## Does the blocked-current formula hold for a tilted line of finite length?

**Question.** I am planning a single-crystal PdCoO₂ line whose axis is tilted by $\theta=$ 2° from the conducting planes. With transverse current blocked I get
$$\rho_\text{line}=\rho_{ab}\cos^2\theta+\rho_c\sin^2\theta ,$$
and with the transverse field shorted, $1/(\sigma_{ab}\cos^2\theta+\sigma_c\sin^2\theta)$. My line has insulating sidewalls but metal contacts at its ends. How much do the contacts change the first formula?

**Answer.** Let $x$ run along the line (length $L$) and $y$ along its height $h$, with the $c$ axis in the $xy$ plane, $\rho_c>\rho_{ab}$ and $\sigma=1/\rho$ for each principal direction.

**Where the assumption enters.** Ohm's law reads $E_x=\rho_{xx}J_x+\rho_{xy}J_y$. Setting $J_y=0$ everywhere leaves $\rho_{xx}=\rho_\text{line}$. Insulation enforces this at the top and bottom faces, but an equipotential end face enforces $E_y=0$ instead, so transverse current flows near it.

**Dropping it.** Take ideal contacts covering the end faces. With $D=\sigma_{ab}\sigma_c$, the coordinates
$$u=x-\frac{\sigma_{xy}}{\sigma_{yy}}\,y,\qquad v=\frac{\sqrt D}{\sigma_{yy}}\,y$$
make the conductivity isotropic, equal to $\sqrt D$. The line becomes a parallelogram of length $L$ and height $H$, its ends slanted by $\beta$ from the normal:
$$H=\frac{h\sqrt{\rho_{ab}\rho_c}}{\rho_\text{line}},\qquad \tan\beta=\frac{(\rho_c-\rho_{ab})\sin\theta\cos\theta}{\sqrt{\rho_{ab}\rho_c}} .$$

Near one end, let $z=u+iv$ and $w=p+i\chi$, with $p>0$, $0<\chi<\pi$, and put $q=\beta/\pi$. The map
$$\frac{dz}{dw}=\frac H\pi\left[\tanh\frac w2\right]^{2q}$$
is real on $\chi=0$ and $\chi=\pi$ (the insulated faces). On $p=0$, $dz$ points along $ie^{i\beta}$ (the slanted contact). So $p$ is the potential, up to a factor: it vanishes on the contact and has no normal gradient on the faces.

Far away, $(H/\pi)p$ has unit gradient, so it is the length of uniform strip with the same resistance. The actual length from the contact's midpoint is the mean of the lengths along the two faces, where $dz/dp$ is $(H/\pi)\tanh^{2q}(p/2)$ and $(H/\pi)\coth^{2q}(p/2)$. The difference is
$$\delta=\frac H\pi\int_0^\infty\left[\cosh\left(2q\ln\coth\frac p2\right)-1\right]dp .$$
The integrand is positive, so the contact lowers the resistance. Substituting $r=\tanh^2(p/2)$ gives, with the digamma function $\psi$,
$$\delta=\frac H\pi\left\{\psi\left(\tfrac12\right)-\tfrac12\left[\psi\left(\tfrac12+q\right)+\psi\left(\tfrac12-q\right)\right]\right\}.$$

The other end is the same shape turned by 180°. Between the slanted contacts lies a full strip of length $L-H\tan\beta$. The slowest disturbance decays as $e^{-\pi u/H}$, so for $L-H\tan\beta\gg H$ the two ends add independently. With resistance $R$ and cross-section $A$,
$$\boxed{\frac{RA}{L}=\rho_\text{line}\left(1-\frac{2\delta}{L}\right)}$$

**Size at your tilt.** I use a model layered conductor with assumed values $\rho_c/\rho_{ab}=$ 300, $h=$ 20 nm and $L=$ 1000 nm; the numbers are the model's, not those of PdCoO₂.

| Quantity | Value |
|---|---|
| $\rho_\text{line}/\rho_{ab}$ | 1.36 |
| $\beta$ | 31.1° |
| $H$ | 254 nm |
| $e^{-\pi (L-H\tan\beta)/H}$ | 2.8 × 10⁻⁵ |
| $2\delta$ | 45.7 nm |
| $2\delta/L$ | 4.57 % |

The contacts thus lower the apparent resistivity from 1.36 to 1.30 times $\rho_{ab}$. At fixed tilt and height, the fractional correction falls as $1/L$.

Each curve rises from zero to a maximum and then falls, so the contact correction is largest at an intermediate tilt. Plotted is $2\delta/L$ against $\theta$ for three resistivity ratios, with $h=$ 20 nm and $L=$ 1000 nm held fixed; the vertical line marks your tilt of 2°. A larger ratio makes the maximum higher and moves it to a smaller tilt.

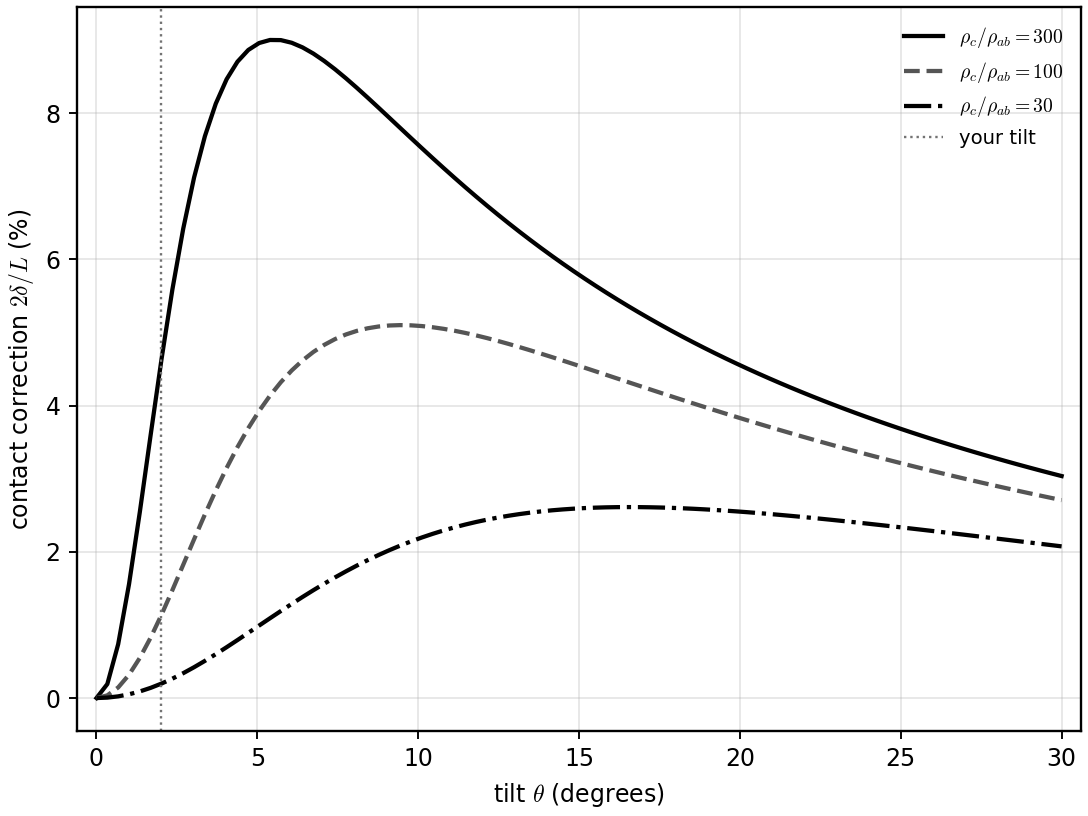

